Three reviewers and no reference: what conditional independence contributes

Result under comment. Three reviewers classify the same SEM images of a silicon pattern. From the covariances of their calls and one third moment, the fraction v of defective images follows without a reference classification:

(1 − 2v)²/[v(1 − v)] = t²/(c₁₂c₁₃c₂₃).

The comments below follow one premise, the conditional independence of the calls, through the derivation and then drop it.

1. Beside the symbols

Let D = 1 if the imaged pattern has a defect and D = 0 if it has none, with v = P(D = 1) and 0 < v < 1. Let Xᵢ = 1 if reviewer i calls a defect, and Xᵢ = 0 otherwise. Each reviewer has two rates:

sᵢ = P(Xᵢ = 1 | D = 1), the detection rate,
fᵢ = P(Xᵢ = 1 | D = 0), the false-call rate.

Their difference is dᵢ = sᵢ − fᵢ. The convention here is dᵢ > 0 for all three reviewers, which fixes the class that bears the name "defective".

The mean of Xᵢ is mᵢ, the covariance of Xᵢ and Xⱼ is cᵢⱼ, and

t = E[(X₁ − m₁)(X₂ − m₂)(X₃ − m₃)].

All moments are those of the image population, so sampling error plays no part.

2. Beside "the calls are conditionally independent"

Given D, the mean of Xᵢ is fᵢ + Ddᵢ. Averaging over D gives mᵢ = fᵢ + vdᵢ. Hence

Xᵢ − mᵢ = (D − v)dᵢ + eᵢ, with E[eᵢ | D] = 0.

This split holds with or without independence. Multiply two such expressions and average. The mixed terms contain one factor eᵢ and vanish, which leaves

cᵢⱼ = v(1 − v)dᵢdⱼ + E[eᵢeⱼ].

The premise enters here for the first time: it sets E[eᵢeⱼ | D] = 0. It enters a second time in the product of three factors, where it removes the terms with two or three e's. What remains is

t = E[(D − v)³]d₁d₂d₃ = v(1 − v)(1 − 2v)d₁d₂d₃.

In the quotient t²/(c₁₂c₁₃c₂₃) the factor (d₁d₂d₃)² cancels, and the result stands.

The premise thus sets four numbers to zero in each class: three pair covariances and one triple moment. For binary calls this is the whole of conditional independence. The probability of any pattern of three calls is an average of products of Xᵢ and 1 − Xᵢ, so the rates, the pair covariances and the triple moment determine it.

3. Beside "up to an exchange of labels"

Exchanging the classes replaces v by 1 − v and dᵢ by −dᵢ. It changes neither cᵢⱼ nor t. The squared relation accordingly has the two roots v and 1 − v. With dᵢ > 0 the square root can be taken with its sign:

r = t/√(c₁₂c₁₃c₂₃) = (1 − 2v)/√[v(1 − v)].

Solving for v gives

v = ½[1 − r/√(4 + r²)].

The rates follow from dᵢ² = cᵢⱼcᵢₖ/[cⱼₖv(1 − v)], fᵢ = mᵢ − vdᵢ and sᵢ = fᵢ + dᵢ, where i, j, k are the three reviewers. No further ambiguity is left.

4. Beside the same two moments, with the premise dropped

Let Gᵢⱼ be the covariance of the calls of i and j among defect-free images, and Hᵢⱼ that among defective images. Let Q = E[e₁e₂e₃], averaged over both classes. It helps to scale them:

αᵢⱼ = Gᵢⱼ/(dᵢdⱼ), βᵢⱼ = Hᵢⱼ/(dᵢdⱼ), η = Q/(d₁d₂d₃).

Write u = v(1 − v) and w = 1 − 2v. The covariances become

cᵢⱼ = dᵢdⱼ[u + (1 − v)αᵢⱼ + vβᵢⱼ].

In the third moment, a term with two e's carries the factor D − v. Its average over the classes is

v(1 − v)Hᵢⱼ + (1 − v)(−v)Gᵢⱼ = u(Hᵢⱼ − Gᵢⱼ).

With Σ for the sum over the three pairs, therefore,

t = d₁d₂d₃[uw + uΣ(βᵢⱼ − αᵢⱼ) + η].

5. Beside "solve for v": the first correction

Let v* be the value that the formula of comment 3 returns when these moments are put in. To first order in α, β and η, the change of r is

δr = u^(−3/2){uΣ(βᵢⱼ − αᵢⱼ) + η − ½wΣ[(1 − v)αᵢⱼ + vβᵢⱼ]}.

The slope of the formula is dv*/dr = −2/(4 + r²)^(3/2). At the unperturbed point 4 + r² = (4u + w²)/u = 1/u, because 4u + w² = 1. The slope is therefore −2u^(3/2), and

v* − v = −2uΣ(βᵢⱼ − αᵢⱼ) + wΣ[(1 − v)αᵢⱼ + vβᵢⱼ] − 2η.

Now collect terms. The coefficient of αᵢⱼ is

2v(1 − v) + (1 − 2v)(1 − v) = 1 − v.

That of βᵢⱼ is

−2v(1 − v) + (1 − 2v)v = −v.

The correction is

v* − v = Σ[(1 − v)Gᵢⱼ − vHᵢⱼ]/(dᵢdⱼ) − 2Q/(d₁d₂d₃).

Positive covariance among defect-free images raises the apparent defect fraction. Positive covariance among defective images lowers it. Each class enters with its own weight, so at small v the defect-free images carry the larger weight.

6. Beside "to first order": which term comes first

The pair terms and the triple term need not be of the same size. Take a common cause. Among defect-free images, a fraction b carries a charging streak that resembles a bridge between two lines. Reviewer i calls a defect with probability pᵢ on a defect-free image without a streak, and with probability pᵢ + λᵢ on one with a streak. Given the class and the presence or absence of the streak, the calls are independent. Defective images have no such common cause, so Hᵢⱼ = 0.

The false-call rate is now the average fᵢ = pᵢ + bλᵢ. The streak indicator has variance b(1 − b) and third central moment b(1 − b)(1 − 2b). Hence

Gᵢⱼ = b(1 − b)λᵢλⱼ,
Q = (1 − v)b(1 − b)(1 − 2b)λ₁λ₂λ₃.

Scale all λᵢ by a common factor while sᵢ and fᵢ stay fixed. The pair terms are then of second order in that factor and the triple term is of third order. The leading correction is

(1 − v)b(1 − b)Σλᵢλⱼ/(dᵢdⱼ),

and the next one is

−2(1 − v)b(1 − b)(1 − 2b)λ₁λ₂λ₃/(d₁d₂d₃).

Products of two pair terms begin at fourth order.

7. Beside the reported defect fraction: the size of the correction

The following numbers define a model review; all of its parameters are assumed. The true defect fraction is v = 0.10, and the streaked fraction of the defect-free images is b = 0.10. The assumed call probabilities are:

Reviewer 1: s₁ = 0.90, p₁ = 0.02, λ₁ = 0.20
Reviewer 2: s₂ = 0.85, p₂ = 0.03, λ₂ = 0.15
Reviewer 3: s₃ = 0.80, p₃ = 0.04, λ₃ = 0.25

They give d₁ = 0.860, d₂ = 0.805 and d₃ = 0.735. The corrections to v are:

Leading, from the pairs: 0.0151
Next, from the triple moment: −0.00191
Sum of the two: 0.0131
Full shift v* − v, without expansion: 0.0133

The leading correction amounts to 15.1 % of the true defect fraction, and the full shift to 13.3 %. The formula reports v* = 0.1133 in place of 0.10.

More images do not remove this shift. For independently drawn images the sample moments converge to the population moments, and the estimate converges to v*.

8. Beside "the model fits the data"

Three binary calls have eight patterns, whose probabilities sum to one. That leaves seven free numbers, equivalent to three means, three covariances and t. The model with conditional independence has seven parameters as well: v, three detection rates and three false-call rates. If the solution of comment 3 yields rates between 0 and 1, it reproduces all eight pattern probabilities, whether or not the premise is true.

In the model review this happens. The fitted rates, with the true ones in brackets, are:

Reviewer 1: detection 0.867 (0.90), false calls 0.0314 (0.0400)
Reviewer 2: detection 0.810 (0.85), false calls 0.0381 (0.0450)
Reviewer 3: detection 0.782 (0.80), false calls 0.0562 (0.0650)

All six lie between 0 and 1, and all six are lower than the true rates. The fit leaves no residual in which the streaks could show. The pattern frequencies of these three reviewers therefore cannot test the premise here: a population with independent calls and defect fraction v* produces the same frequencies as the streaked population with defect fraction v.

9. Beside "three reviewers": one of them gets another image

Let reviewer 3 now judge a second image of the same site, taken so that the streak is absent and the call is conditionally independent of the other two. One pair term remains, α = G₁₂/(d₁d₂), and Q = 0. The expansion is then unnecessary. The moments of comment 4 give

r = (1 − 2v − α)/√[(1 − v)(v + α)].

Set A = 1 − v and B = v + α. The numerator is A − B, and (A − B)² + 4AB = (A + B)². Hence

r/√(4 + r²) = (A − B)/(A + B),

and the formula returns

v* = B/(A + B) = (v + α)/(1 + α).

For small α this gives v* − v = (1 − v)α, in agreement with comment 5. With the assumed values for reviewers 1 and 2, α = 0.00390 and the shift is 0.00350, smaller than the full shift in comment 7.

The closed form also shows what happens on a cleaner wafer. If v tends to zero while α > 0 stays fixed, v* tends to α/(1 + α), here 0.00388. The reported defect fraction then has a floor, set by the false calls that reviewers 1 and 2 share.

The curve of the reported defect fraction flattens towards the floor as v decreases, while the line v* = v keeps falling. Both are plotted against the true defect fraction on logarithmic axes, for reviewer 3 judging the second image and with α held at 0.00390. At the right-hand end the two curves lie close together, so the same shared false calls matter little there in relative terms.

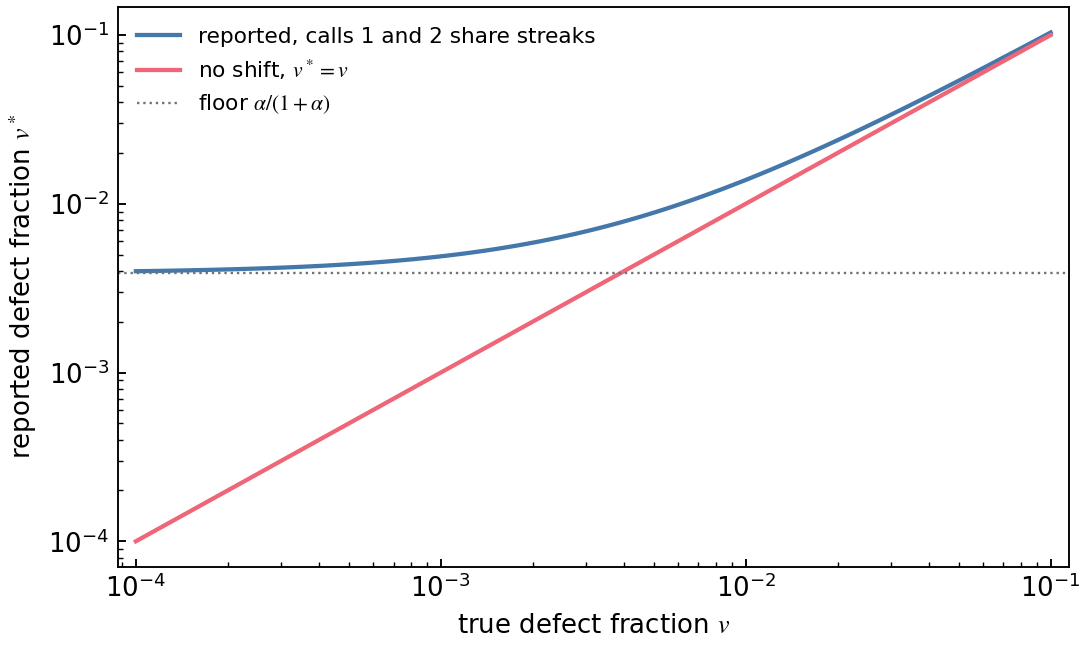

